# Closing the core of a junctionless nanowire

A gate surrounds a uniformly n-doped wire, with 3 nm of insulator between them. Lowering the gate voltage depletes the wire from its surface inward, leaving a conducting core that fills a share $s$ of the cross-section at the source. The map comes from a depletion model of a made-up semiconductor.

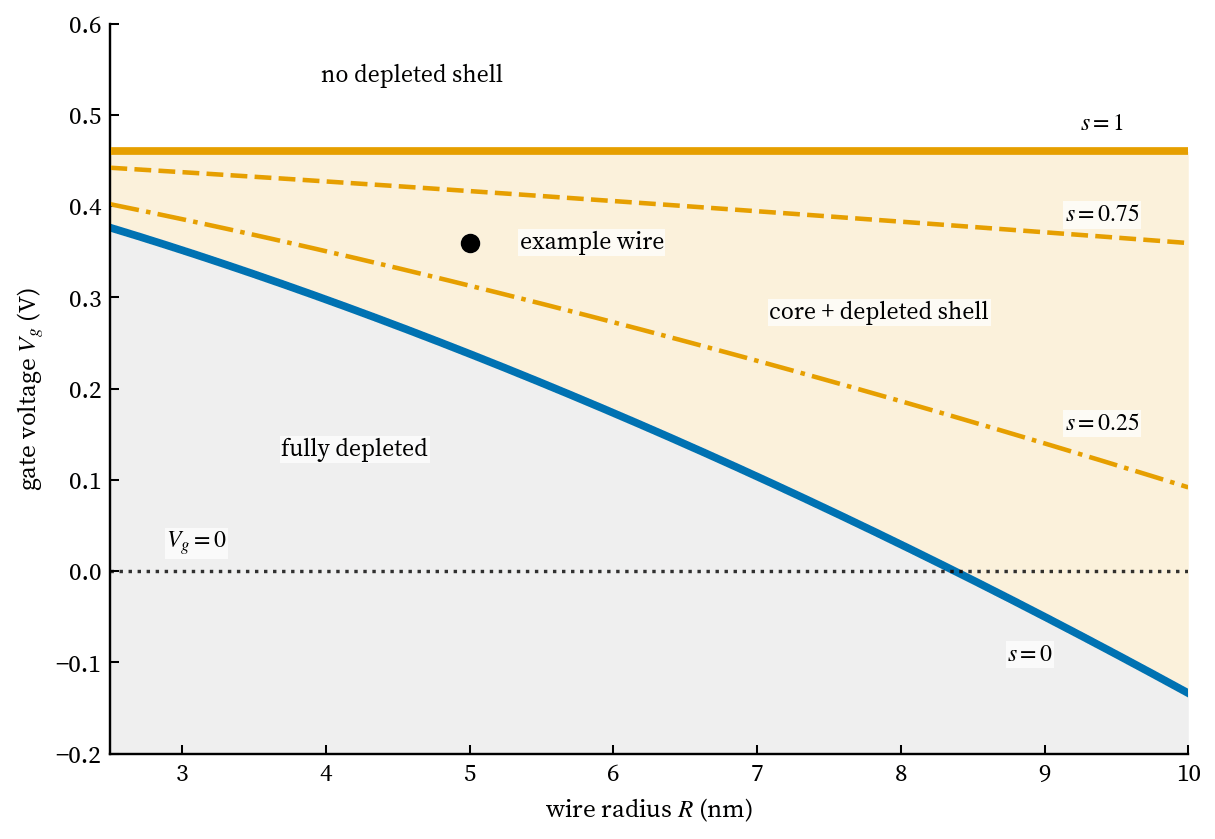

**1. Which wires are off at zero gate voltage?**

Follow the dotted line to the blue curve. Wires thinner than the radius at that crossing have no core left; thicker ones need a negative gate voltage to close. The model's sharp core edge omits subthreshold current, and it fails for cores below about two Debye lengths in radius, so the blue curve is a nominal threshold.

**2. Why does the blue curve fall while the $s=1$ line stays level?**

At $s=1$ there is no depletion charge to support, and the model gives every wire the same flat-band voltage. At $s=0$ the gate must balance all the donors, whose number per unit length grows as $R^2$.

**3. Keep the gate voltage of the example wire, but double its radius. How much does the conducting area grow?**

Move horizontally from the black dot to the right edge and read the contour you reach. The example has $s\approx0.46$, so the area grows by $4s_{\text{right}}/0.46\approx6.5$. The total cross-section grows only fourfold; the rest comes from the larger conducting share.

**4. At $R=10$ nm, how much of the voltage for full depletion drops inside the semiconductor?**

The $s=0.25$ contour tells. The insulator drop is proportional to the depleted share, $1-s$. Alone, it would put this contour three quarters of the way from $s=1$ to $s=0$: at $0.46-0.75\times0.59\approx0.02$ V. It is drawn near 0.09 V.

The semiconductor drop follows $A(1-s+s\ln s)$, where $A$ is its value at full depletion. The logarithm raises the contour by $0.35A$, so $A\approx0.07/0.35=0.2$ V, about a third of the total.

The run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
